Spoke stiffness from the mode splittings of a silicon ring

Problem. A thin (111) silicon ring hangs on eight spokes at θⱼ = jπ/4, j = 0…7, from a fixed hub. Even-numbered spokes have stiffness k_A, odd-numbered ones k_B. The readings below are made up for this exercise and rounded to whole hertz. The cosine mode has an antinode at spoke 0.

n = 2: cosine 10846 Hz, sine 10795 Hz
n = 3: cosine 29817 Hz, sine 29816 Hz
n = 4: cosine 57063 Hz, sine 56920 Hz

Each frequency has standard uncertainty σ = 1 Hz. The ring mass is M = 1.17 × 10⁻⁷ kg with standard uncertainty σ_M = 2 × 10⁻⁹ kg. All errors are independent. Find k_A and k_B.

Solution

1. Model. The ring has uniform cross-section and density and bends in its plane without stretching. Spokes are massless radial springs without tangential stiffness, treated to first order.
For a cubic crystal, 1/E = s₁₁ − 2(s₁₁ − s₁₂ − s₄₄/2)Q, with Q = l²m² + m²p² + p²l² for direction cosines l, m, p. In the (111) plane l + m + p = 0, so lm + mp + pl = −1/2 and Q = 1/4. Young's modulus E is therefore uniform around the ring, and only the spokes can split modes.

2. Selection rule. Write the radial displacement as w = Re(C e^{inθ}). A perturbation adds the energy A|C|² + Re(VC²), and only V splits the pair. Rotation by 2π/N multiplies C² by e^{−4πin/N}. N-fold symmetry thus requires V = 0 unless 2n/N is an integer. A perturbation of the kinetic energy obeys the same rule.
The mean stiffness k = (k_A + k_B)/2 has N = 8; the alternation d = (k_A − k_B)/2 has N = 4. Neither can split n = 3. The measured difference, 1 Hz, lies within its standard uncertainty √2 σ.

3. Splittings. Let w = a cos nθ + b sin nθ. Inextensibility, ∂v/∂θ = −w, fixes the tangential displacement v and gives both modes the modal mass mₙ = (M/2)(1 + 1/n²). The spoke energy ½Σkⱼw(θⱼ)² has no ab term for n = 2, 3, 4, because Σkⱼ sin 2nθⱼ = 0. Hence

4π²(f_c² − f_s²) = (1/mₙ) Σkⱼ cos 2nθⱼ.

The sum is 8d for n = 2, 0 for n = 3 and 8k for n = 4. With Sₙ = f_c² − f_s²,

d = (5π²/16) M S₂ = 0.398 N/m
k = (17π²/64) M S₄ = 5.00 N/m.

The spoke stiffness sum Σkⱼ cos² n(θⱼ − φ), felt by a pattern cos n(θ − φ), is plotted against the antinode angle φ in units of the spoke spacing π/4, with k = 5.00 N/m and d = 0.398 N/m held fixed. For n = 3 it does not depend on φ, so the pair stays degenerate. For n = 2 it varies slightly, from a maximum with an antinode on an even-numbered spoke to a minimum with one on an odd-numbered spoke, whereas for n = 4 it falls to zero when all spokes sit at nodes.

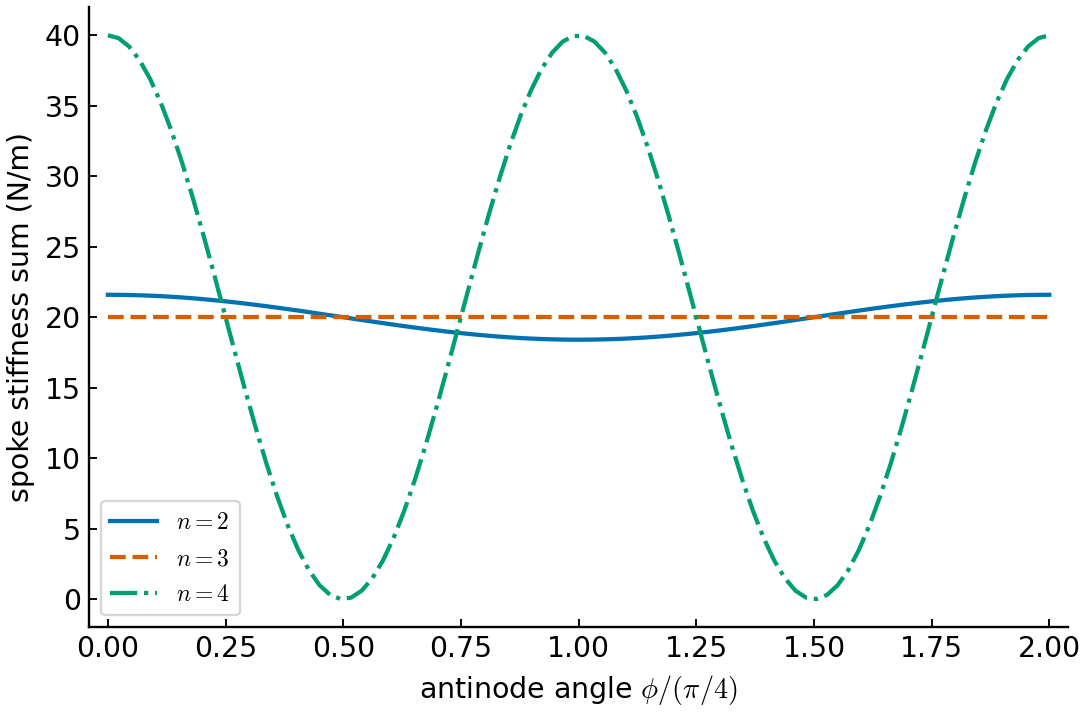

4. Errors. Linearising in the frequencies, with Pₙ = f_c² + f_s², gives

u_d = (5π²/8) M σ √P₂ = 0.0110 N/m
u_k = (17π²/32) M σ √P₄ = 0.0494 N/m.

The mass error scales k and d together, so it must be added after they are combined:

σ_A² = u_k² + u_d² + (k_A σ_M/M)²
σ_B² = u_k² + u_d² + (k_B σ_M/M)².

Answer

k_A = k + d = (5.40 ± 0.11) N/m
k_B = k − d = (4.60 ± 0.09) N/m

The ratio d/k = 20S₂/(17S₄) = 0.0797 is free of the mass error.

On (100) silicon, the fourfold elasticity could also split n = 2, though not n = 3, in first order. S₂ alone would then not determine d.